## Anharmonic and quadratic-coupling shifts of the polaron energy

### Wrong attempt: harmonic phonons of an unstable cubic lattice

**Student:** My system is a model cubic-perovskite oxide, used as the dielectric of a memory capacitor. I keep one soft-mode coordinate $Q$, a length measured from the cubic structure. The ions are static, and the extra electron sits in a fixed localised orbital. The lattice energy without the electron, and the electron's energy, are

$$U(Q)=-\frac a2Q^2+\frac b4Q^4,\qquad \varepsilon(Q)=\varepsilon_c-fQ+\frac c2Q^2 .$$

All four parameters are assumed: $a$ = 4 eV/Å², $b$ = 25 eV/Å⁴, $f$ = 0.72 eV/Å and $c$ = 0.8 eV/Å². The orbital's surroundings are taken to lack the symmetry that would force $f=0$.

**Lecturer:** And what do you call the polaron energy?

**Student:** The relaxation energy $E_{\rm rel}$. The crystal rests at its equilibrium, the electron appears, and the lattice relaxes. $E_{\rm rel}$ is the final total energy minus the total energy just after the electron appeared. A negative value means binding. The cost of localising the electron is left out.

**Lecturer:** Good. Now show me the calculation, which we label wrong from its first line.

**Student:** The phonon calculation at $Q=0$ gives the stiffness $\kappa_c=U''(0)=-a$. With a mode mass $M$, $\omega^2=\kappa_c/M$ is negative, so the frequency is imaginary. My formulas contain $\kappa_c$ and not $\omega$, so I carried on:

$$Q_{\min}=\frac f{\kappa_c}=-\frac fa,\qquad E_{\rm rel}=-\frac{f^2}{2\kappa_c}+\frac{c f^2}{2\kappa_c^2}+\frac{b f^4}{4\kappa_c^4}\qquad\textbf{(wrong)}$$

That puts the lattice at $Q$ = −0.180 Å, with $E_{\rm rel}$ = +84.3 meV. My conclusion was that relaxation works against the polaron.

### The symptom

**Lecturer:** Suppose the lattice does not move at all after the electron appears. What is the relaxation energy then?

**Student:** Zero, by definition.

**Lecturer:** So the minimum over all positions is at most zero. Yours is positive.

**Student:** Perhaps the corrections are too large and spoil a good harmonic result.

**Lecturer:** Look at the harmonic term by itself. With $\kappa_c=-a$ it equals $+f^2/(2a)$, which is already positive. The displacement also has the wrong sign: the electron exerts the force $+f$ at $Q=0$, and your lattice moves to negative $Q$.

### The faulty line

**Student:** Which line is at fault? The derivative of the harmonic energy does vanish at $f/\kappa_c$.

**Lecturer:** The faulty line is $Q_{\min}=f/\kappa_c$. The harmonic energy is $-\tfrac a2Q^2-fQ$, and its second derivative is $-a$. The point you found is a maximum, and the harmonic energy has no minimum.

**Student:** But the correction formula follows from stationarity. A maximum is stationary too.

**Lecturer:** For sufficiently weak extra terms, the formula then follows the height of that maximum. A relaxation energy needs a minimum. At full strength the maximum is not even there. The stationary points of $U+\varepsilon$ obey

$$bQ^3-(a-c)Q-f=0 ,$$

and this cubic has one real root when $27bf^2>4(a-c)^3$. Your parameters satisfy the inequality. Since $U+\varepsilon$ rises to infinity on both sides, the one stationary point is a minimum.

The plot below shows $U$ and $U+\varepsilon-\varepsilon_c$ against $Q$ for your four parameters, with a vertical line at your $Q_{\min}$ = −0.180 Å. With the electron present, the energy is still falling there as $Q$ increases, and its only minimum lies at positive $Q$. Without the electron, the curve has a maximum at $Q=0$ and a minimum on each side.

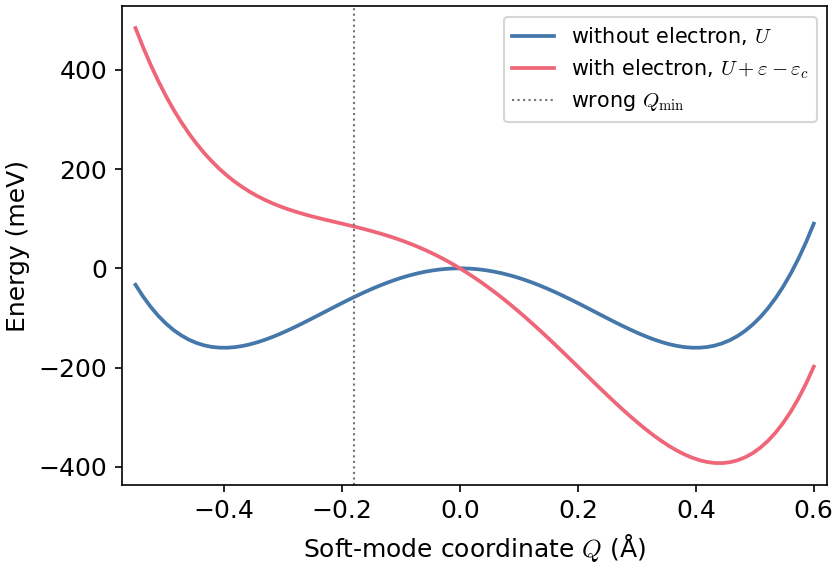

**Student:** Then I could replace $\kappa_c$ by $|\kappa_c|$. That makes the mode stable.

**Lecturer:** It gives -45.3 meV, which has an acceptable sign but no derivation behind it. The crystal does not rest at $Q=0$, so neither the stiffness nor the force may be taken there. Let us find the resting point.

### The mended derivation

**Lecturer:** Without the electron, $U'(Q)=-aQ+bQ^3$ vanishes at $Q=0$ and at $Q=\pm Q_0$, with $Q_0=\sqrt{a/b}$. The curvature is $-a$ at the first point and $2a$ at the other two. Take a domain that rests at $+Q_0$ and write $Q=Q_0+x$. Then

$$U=U(Q_0)+\frac\kappa2x^2+bQ_0x^3+\frac b4x^4,\qquad \kappa=2a .$$

**Student:** A cubic term has appeared, although $U(Q)$ is even.

**Lecturer:** $U$ is even about $Q=0$, and you now expand about a different point. The electron's energy must be expanded there as well:

$$\varepsilon=\varepsilon(Q_0)-Fx+\frac c2x^2,\qquad F=f-cQ_0 .$$

With your parameters, $Q_0$ = 0.400 Å, $\kappa$ = 8.00 eV/Å² and $F$ = 0.400 eV/Å.

**Student:** Before we use these, why may I insert the harmonic displacement into the extra terms? The lattice will shift again, and in a general polaron the wave function will change too.

**Lecturer:** Let us prove it for the general case. Let $u_i$ be the displacements from a stable lattice minimum, $h$ the electron Hamiltonian there, and $V$ the electron's potential energy. For normalised $\psi$, take

$$E_\lambda[\psi,u]=\langle\psi|h|\psi\rangle+\sum_iu_i\langle\psi|\partial_iV|\psi\rangle+\frac12\sum_{ij}K_{ij}u_iu_j+\lambda W,$$

$$W=\frac16\sum_{ijk}\Phi^{(3)}_{ijk}u_iu_ju_k+\frac12\sum_{ij}\langle\psi|\partial_i\partial_jV|\psi\rangle u_iu_j .$$

Collect all free parameters of $\psi$ and $u$ in a vector $y$, leaving out the phase of $\psi$ and any symmetry motion that costs no energy. Assume that the minimum at $\lambda=0$ has a positive definite Hessian. The minimum $y(\lambda)$ then varies smoothly near $\lambda=0$, and

$$\frac{d}{d\lambda}E_\lambda(y(\lambda))=W(y(\lambda))+\frac{\partial E_\lambda}{\partial y}\cdot\frac{dy}{d\lambda}=W(y(\lambda)),$$

because $\partial E_\lambda/\partial y=0$ at the minimum. At first order, the energy shift is therefore $W$ evaluated at the harmonic, linearly coupled solution. The response of $\psi$ and $u$ enters at second order.

**Student:** I would like to see that with an electron that really does respond.

**Lecturer:** Take two sites with hopping energy $-t$, $t>0$, and let $s$ be the difference of their populations. A displacement $u$ of stiffness $k$ couples to $s$ with strength $g$:

$$E=-t\sqrt{1-s^2}-gus+\frac k2u^2 .$$

For $g^2>kt$, minimising over $u$ and $s$ gives $u_0=gs_0/k$, $s_0^2=1-k^2t^2/g^4$ and

$$E_{\min}=-\frac{g^2}{2k}-\frac k2\frac{t^2}{g^2}.$$

Now add a quadratic coupling $\tfrac\gamma2u^2$, equal on both sites. It replaces $k$ by $k+\gamma$, so $s_0$ changes. Yet

$$\left.\frac{dE_{\min}}{d\gamma}\right|_{\gamma=0}=\frac{g^2}{2k^2}-\frac12\frac{t^2}{g^2}=\frac{u_0^2}2 ,$$

which is the quadratic coupling evaluated at the old solution.

**Student:** All right. Back to the oxide, then. The harmonic solution is $x_0=F/\kappa$, the cubic force constant is $\Phi^{(3)}=6bQ_0$, and $\langle\psi|\partial^2V|\psi\rangle=c$. So

$$E_{\rm rel}\simeq-\frac{F^2}{2\kappa}+bQ_0\frac{F^3}{\kappa^3}+\frac{cF^2}{2\kappa^2}.$$

**Lecturer:** That is the mended result. The last term agrees with a direct solution: quadratic coupling alone changes $\kappa$ to $\kappa+c$, and $-F^2/[2(\kappa+c)]$ has $+cF^2/(2\kappa^2)$ as its first-order change in $c$.

**Student:** You dropped the quartic term. For one stable mode I know the shift $+bF^4/(4\kappa^4)$.

**Lecturer:** That is the first-order shift when the expansion about the minimum has a quartic term $\tfrac b4x^4$ and no cubic one. Here there is a cubic term, and its second-order effect has the same power of $F$. Near $x_0$, a further displacement $\delta$ costs $\tfrac\kappa2\delta^2$ and gains from the slope of $W$, so minimising $\tfrac\kappa2\delta^2+W'(x_0)\delta$ gives $-W'(x_0)^2/(2\kappa)$. Count $F$ and $c$ as small quantities of the same order. The next contribution is then

$$\Delta E_2=\frac b4x_0^4-\frac{(3bQ_0x_0^2+cx_0)^2}{2\kappa}.$$

**Student:** And for $c=0$?

**Lecturer:** Using $\kappa=2bQ_0^2$, the second piece becomes $-\tfrac94bx_0^4$. It is nine times the quartic piece and has the opposite sign, and the sum is $-2bF^4/\kappa^4$. Adding the quartic piece alone would give this order the wrong sign.

### The size of the error

**Student:** Let me put in the numbers. The displacement is $x_0$ = 0.0500 Å. The harmonic energy is -10.00 meV, the cubic term adds 1.25 meV, and the quadratic coupling adds 1.00 meV. The total is -7.75 meV.

**Lecturer:** Compare that with a direct minimisation of $U+\varepsilon$ in the original coordinate $Q$, counted from $Q_0$. It gives -8.30 meV.

**Student:** So the first correction overshoots. It raises the energy by 2.25 meV, while the full change is 1.70 meV.

**Lecturer:** Yes, and it still brings the energy closer to the direct value than the harmonic result was. Adding $\Delta E_2$ = -0.79 meV gives -8.54 meV, which is closer again.

**Student:** And my first answer?

**Lecturer:** It was +84.3 meV, so the slip costs 92.6 meV. That is 11 times the magnitude of the relaxation energy itself, and it turns binding into repulsion. These figures belong to the model with its assumed parameters.

**Student:** One last objection. Why is the cubic shift positive? Could it not help the polaron?

**Lecturer:** Its sign is that of $F$, since $b$, $Q_0$ and $\kappa$ are positive. Here $F>0$, so the electron pushes the lattice away from the cubic structure. The curvature $U''=2a+6bQ_0x+3bx^2$ grows in that direction, and relaxation is hindered. With $F<0$ at the same minimum, the cubic term would lower the energy.

**Student:** Then I take the domain at $-Q_0$, where the force points back towards $Q=0$.

**Lecturer:** There the force is $f+cQ_0$, and it does point that way. But we showed that $U+\varepsilon$ has one stationary point, and for your parameters it lies at positive $Q$. With the electron present, the domain at $-Q_0$ has no minimum of its own, so there is no local polaron for the expansion to describe. A stable lattice minimum is the first premise; a minimum that survives when the electron and the extra terms are switched on is the second.